# Counting reactions from composition data: rank test and target test

A closed chamber holds wafers with copper wiring and a gas of CO, CO₂ and H₂, from which CH₃OH and H₂O form. Composition readings from several runs pose two questions: how many independent reactions do the data require, and is a proposed reaction equation compatible with them? Both are answered below by linear algebra, without a rate law.

## 1. Premises and conventions

The chamber is a model system with these premises.

1. The gas contains $S$ listed species. At the start and end of each run, all exchangeable atoms are in these species; wafers and walls neither take up nor release atoms on balance.
2. The amounts change through $R$ reactions written among the listed species. Each reaction conserves every element.
3. There are $m$ runs. The change of each amount, final minus initial, is recorded for each run.

Rows of the data matrix $D$ are runs and columns are species, so $D$ is $m\times S$. The stoichiometric matrix $N$ is $S\times R$: its entry $N_{kj}$ is the coefficient of species $k$ in reaction $j$, positive for products and negative for reactants. The element matrix $A$ has one row per element, and $A_{ek}$ counts the atoms of element $e$ in species $k$. A trial reaction is a row vector $v$ of length $S$ with the same sign convention. The norm $|v|$ is Euclidean, and $\|M\|$ is the largest singular value of a matrix $M$.

For methanol synthesis the species order is CO, CO₂, H₂, CH₃OH, H₂O. Three candidate reactions are

- CO + 2 H₂ → CH₃OH, $\quad v_1=(-1,0,-2,1,0)$
- CO₂ + 3 H₂ → CH₃OH + H₂O, $\quad v_2=(0,-1,-3,1,1)$
- CO₂ + H₂ → CO + H₂O, $\quad v_3=(1,-1,-1,0,1)$

With the elements in the order C, O, H,

$$A=\begin{pmatrix}1&1&0&1&0\\1&2&0&1&1\\0&0&2&4&2\end{pmatrix}.$$

## 2. The data matrix factorises

Let $w_j(t)$ be the net rate of reaction $j$ in the whole chamber, in moles per time. The amount $n_k$ of species $k$ obeys

$$\frac{dn_k}{dt}=\sum_{j=1}^{R}N_{kj}\,w_j(t).$$

Integrate over run $i$, which lasts a time $t_i$. The coefficients are constants and leave the integral:

$$D_{ik}=\sum_{j=1}^{R}X_{ij}N_{kj},\qquad X_{ij}=\int_0^{t_i}w_j^{(i)}(t)\,dt.$$

Here $w_j^{(i)}$ is the rate in run $i$, and $X_{ij}$ is the extent of reaction $j$ in that run. In matrix form,

$$\boxed{D=XN^{T}}$$

The form of the rate laws did not enter. Temperature, pressure and surface state may differ between runs, since they affect $X$ and leave $N$ unchanged.

## 3. Element balance limits the rank

Conservation of element $e$ in reaction $j$ means $\sum_k A_{ek}N_{kj}=0$, or $AN=0$. Therefore

$$DA^{T}=XN^{T}A^{T}=X(AN)^{T}=0.$$

Each row of $D=XN^T$ is a linear combination of the rows of $N^T$. The row space of $D$ thus lies in the column space of $N$, and $\operatorname{rank}D\le\operatorname{rank}N$.

Each column of $N$ lies in the null space of $A$, because $AN=0$. By the rank–nullity theorem this null space has dimension $S-\operatorname{rank}A$. Hence

$$\boxed{\operatorname{rank}D\le\operatorname{rank}N\le S-\operatorname{rank}A}$$

This is the basis of the Aris–Mah rank test.

In the methanol system, the columns of $A$ for CO, H₂ and H₂O form a square matrix with determinant $-2$. It is nonzero, so $\operatorname{rank}A=3$, and at most $5-3=2$ independent reactions exist. The three candidates are therefore dependent, and indeed $v_3=v_2-v_1$.

**When does the data rank equal the reaction rank?** Suppose $X$ has full column rank. If $Dy=0$ for a column vector $y$, then $X(N^Ty)=0$, and full column rank gives $N^Ty=0$. Conversely, $N^Ty=0$ gives $Dy=0$. The matrices $D$ and $N^T$ then have the same null space, and so the same rank.

Without this condition the rank can drop. Let reactions 1 and 2 run with extents $\xi_i$ and $c\,\xi_i$, with one ratio $c$ for all runs. Then row $i$ of $D$ is $\xi_i(v_1+c\,v_2)$, and $D$ has rank 1 if some $\xi_i\neq0$. A data rank of 1 thus does not prove that a single reaction runs. Varying the ratio of the extents between runs removes this ambiguity.

## 4. The target test

Let $r=\operatorname{rank}D\geq1$. The compact singular value decomposition is

$$D=U\Sigma V^{T},\qquad U^TU=V^TV=I.$$

Here $\Sigma$ is diagonal and holds the positive singular values $\sigma_1\ge\dots\ge\sigma_r$; $V$ is $S\times r$.

The equation $D=(U\Sigma)V^T$ shows that every row of $D$ is a combination of the rows of $V^T$. The equation $V^T=\Sigma^{-1}U^TD$ shows the reverse. The row space of $D$, called the observed space, is therefore the set of vectors $v=aV^T$ with a row vector $a$ of length $r$.

If $v=aV^T$, then $vVV^T=aV^TVV^T=aV^T=v$. Conversely, if $v=vVV^T$, then $v=aV^T$ with $a=vV$. This proves

$$\boxed{v\text{ lies in the observed space}\iff v(I-VV^{T})=0}$$

The matrix $P=VV^T$ is symmetric and satisfies $P^2=P$, so it is the orthogonal projector onto the observed space. A scale-free measure of misfit is

$$\rho(v)=\frac{|v(I-P)|}{|v|}.$$

**What a pass means.** Membership is a statement about a space. If $v_1$ and $v_2$ both pass, their difference $v_3$ passes too, whether or not that reaction takes place.

Consider first the largest possible rank, $r=S-\operatorname{rank}A$. The observed space lies inside the null space of $A$ and has the same dimension, so the two coincide. Every element-balanced trial equation then passes, and every unbalanced one fails.

For smaller $r$ the test distinguishes between balanced equations. Let reaction 2 alone run, so that $P=v_2^Tv_2/|v_2|^2$ with $|v_2|^2=12$. For $v_1$ we have $|v_1|^2=6$ and $v_1v_2^T=7$, so

$$|v_1(I-P)|^2=6-\frac{7^2}{12}=\frac{23}{12}.$$

The reaction from CO fails although it conserves all elements. Because $v_2(I-P)=0$ and $v_3=v_2-v_1$, the vector $v_3$ has the same squared residual and fails as well.

## 5. Noise and the observed rank

The readings give $\tilde D=D+E$ with an error matrix $E$. Let $\tilde\sigma_i$ be the singular values of $\tilde D$ in descending order, and set $\sigma_i=0$ for $i>r$.

The Courant–Fischer theorem states

$$\sigma_i(M)=\max_{\dim W=i}\ \min_{y\in W,\ |y|=1}|My|.$$

For a unit vector $y$, the triangle inequality gives $|\tilde Dy|\le|Dy|+\|E\|$. Taking the minimum and then the maximum preserves this inequality, so $\tilde\sigma_i\le\sigma_i+\|E\|$. Exchanging $D$ and $\tilde D$, with $-E$ for $E$, gives the opposite bound. The result is Weyl's inequality for singular values:

$$|\tilde\sigma_i-\sigma_i|\le\|E\|.$$

A bound on $\|E\|$ needs a noise model. Let the entries of $E$ be independent normal variables with mean zero and standard deviation $s$. Gordon's theorem then bounds the mean norm:

$$\langle\|E\|\rangle\le s(\sqrt m+\sqrt S).$$

A single error matrix may exceed this mean. Changing $E$ to $E'$ changes the norm by at most $\|E-E'\|$, which is no larger than the root of the summed squares of the entries of $E-E'$. The norm is thus a Lipschitz function of the entries with constant 1. The Gaussian concentration inequality for such functions gives, for $\tau>0$,

$$\Pr\left(\|E\|>\eta\right)\le e^{-\tau^2/2},\qquad \boxed{\eta=s(\sqrt m+\sqrt S+\tau)}$$

Suppose now that $\|E\|\le\eta$. If $\tilde\sigma_i>\eta$, Weyl's inequality gives $\sigma_i>0$. The number of observed singular values above $\eta$ is therefore a lower bound on $\operatorname{rank}D$. If in addition $\sigma_r>2\eta$, then $\tilde\sigma_r>\eta$ while $\tilde\sigma_{r+1}\le\eta$, and the count equals the rank.

**A shared initial reading.** Independence of the entries fails if $m$ samples are all referred to one noisy initial reading. Collect the errors of the $m$ samples and the initial reading in a matrix $H$ with $m+1$ rows and independent entries of standard deviation $s$. Then $E=LH$ with $L=(I,\,-\mathbf 1)$, where $\mathbf 1$ is a column of ones. The matrix $LL^T=I+\mathbf 1\mathbf 1^T$ has the eigenvalue $m+1$ for the vector $\mathbf 1$ and the eigenvalue 1 for vectors orthogonal to it. Hence $\|L\|=\sqrt{m+1}$ and $\|E\|\le\sqrt{m+1}\,\|H\|$. The threshold for this design is

$$\eta_{\rm shared}=s\sqrt{m+1}\,(\sqrt{m+1}+\sqrt S+\tau).$$

## 6. A noise limit for the target test

With noisy data, the projector $\tilde P$ is built from the first $r$ right singular vectors of $\tilde D$. Even a vector $v$ in the true observed space then leaves a residual, which can be bounded.

Define $c=vV\Sigma^{-1}U^T$. Since $v$ lies in the observed space,

$$cD=vV\Sigma^{-1}U^TU\Sigma V^T=vVV^T=v,\qquad |c|\le\frac{|v|}{\sigma_r}.$$

Insert $D=\tilde D-E$:

$$v(I-\tilde P)=c\tilde D(I-\tilde P)-cE(I-\tilde P).$$

The factor $I-\tilde P$ removes the first $r$ singular terms of $\tilde D$, so $\|\tilde D(I-\tilde P)\|=\tilde\sigma_{r+1}$. Because $\sigma_{r+1}=0$, Weyl's inequality gives $\tilde\sigma_{r+1}\le\|E\|$. A projector has norm at most 1, so the second term is at most $|c|\,\|E\|$. Together,

$$|v(I-\tilde P)|\le2|c|\,\|E\|\le\frac{2|v|\,\|E\|}{\sigma_r}.$$

For $\|E\|\le\eta<\tilde\sigma_r$, Weyl's inequality also gives $\sigma_r\ge\tilde\sigma_r-\eta>0$. Every $v$ in the observed space therefore satisfies

$$\boxed{\tilde\rho(v)=\frac{|v(I-\tilde P)|}{|v|}\le\rho_{\max}=\frac{2\eta}{\tilde\sigma_r-\eta}}$$

A trial vector with $\tilde\rho>\rho_{\max}$ is rejected. A smaller residual means that the vector is compatible with the data; the inequality alone does not prove membership.

## 7. Numerical illustration: methanol synthesis

Six separate runs start from different charges of CO, CO₂ and H₂. The table lists made-up changes of amount in mmol.

| Run | CO | CO₂ | H₂ | CH₃OH | H₂O |
|---|---|---|---|---|---|
| 1 | -1.02 | -0.49 | -3.51 | 1.51 | 0.48 |
| 2 | -1.99 | -0.52 | -5.48 | 2.48 | 0.51 |
| 3 | -0.51 | -1.48 | -5.53 | 2.02 | 1.49 |
| 4 | -0.97 | -2.01 | -7.99 | 3.01 | 2.03 |
| 5 | -2.52 | -0.98 | -8.02 | 3.47 | 1.01 |
| 6 | -0.49 | -2.53 | -8.48 | 2.99 | 2.48 |

The errors are assumed independent and normal, with mean zero and an assumed standard deviation $s$ of 0.02 mmol in every entry. The choice $\tau=3$ gives a threshold $\eta$ of 0.154 mmol, which $\|E\|$ exceeds with probability at most 0.011. The conclusions below hold when it is not exceeded.

**Rank.** The singular values of $\tilde D$ are the square roots of the eigenvalues $\lambda_i$ of $G=\tilde D^T\tilde D$. The three largest are 18.7 mmol, 2.76 mmol and 0.0425 mmol. Two lie above $\eta$, so $\operatorname{rank}D\ge2$. Element balance requires $\operatorname{rank}D\le2$. Hence $\operatorname{rank}D=2$: no single reaction equation can account for the runs. The third singular value lies below $\eta$, as the premises require.

**Targets.** With the eigenvalues numbered in descending order, the projector is

$$\tilde P=\sum_{k=1}^{2}\ \prod_{j\ne k}\frac{G-\lambda_jI}{\lambda_k-\lambda_j}.$$

Each product leaves eigenvector $k$ unchanged and removes the other four, provided that $\lambda_k$ differs from the other eigenvalues. The noise limit $\rho_{\max}$ is 0.118. A fourth trial equation, CO₂ + 2 H₂ → CH₃OH, omits the water and does not conserve oxygen; its vector is $v_4=(0,-1,-2,1,0)$.

| Trial equation | Residual $\tilde\rho$ | Verdict |
|---|---|---|
| CO + 2 H₂ → CH₃OH | 0.0055 | compatible |
| CO₂ + 3 H₂ → CH₃OH + H₂O | 0.0028 | compatible |
| CO₂ + H₂ → CO + H₂O | 0.012 | compatible |
| CO₂ + 2 H₂ → CH₃OH | 0.32 | rejected |

The fourth equation is rejected by the composition data without use of $A$ in its residual. The first three conserve all elements, and the rank has its largest possible value, so by Section 4 all three lie in the observed space. Any two of them span that space. The table therefore establishes two independent reactions, but it cannot tell which two of the three take place, or whether all three do.

The residual has a sharp minimum near $x=1$ and rises above the noise limit on both sides when the trial equation CO₂ + (2 + $x$) H₂ → CH₃OH + $x$ H₂O is varied through its water coefficient $x$. The data matrix is held fixed, and the limit is drawn for $s$ = 0.02 mmol and $\tau=3$. Only $x=1$ conserves oxygen, but a range of coefficients around it stays below the limit, so the target test alone does not fix the coefficient exactly.

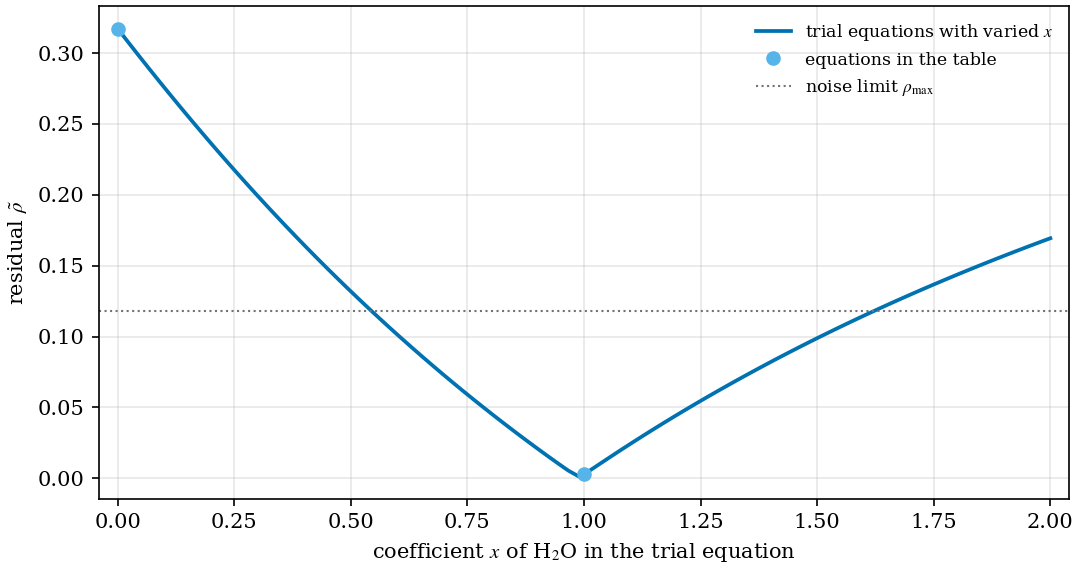

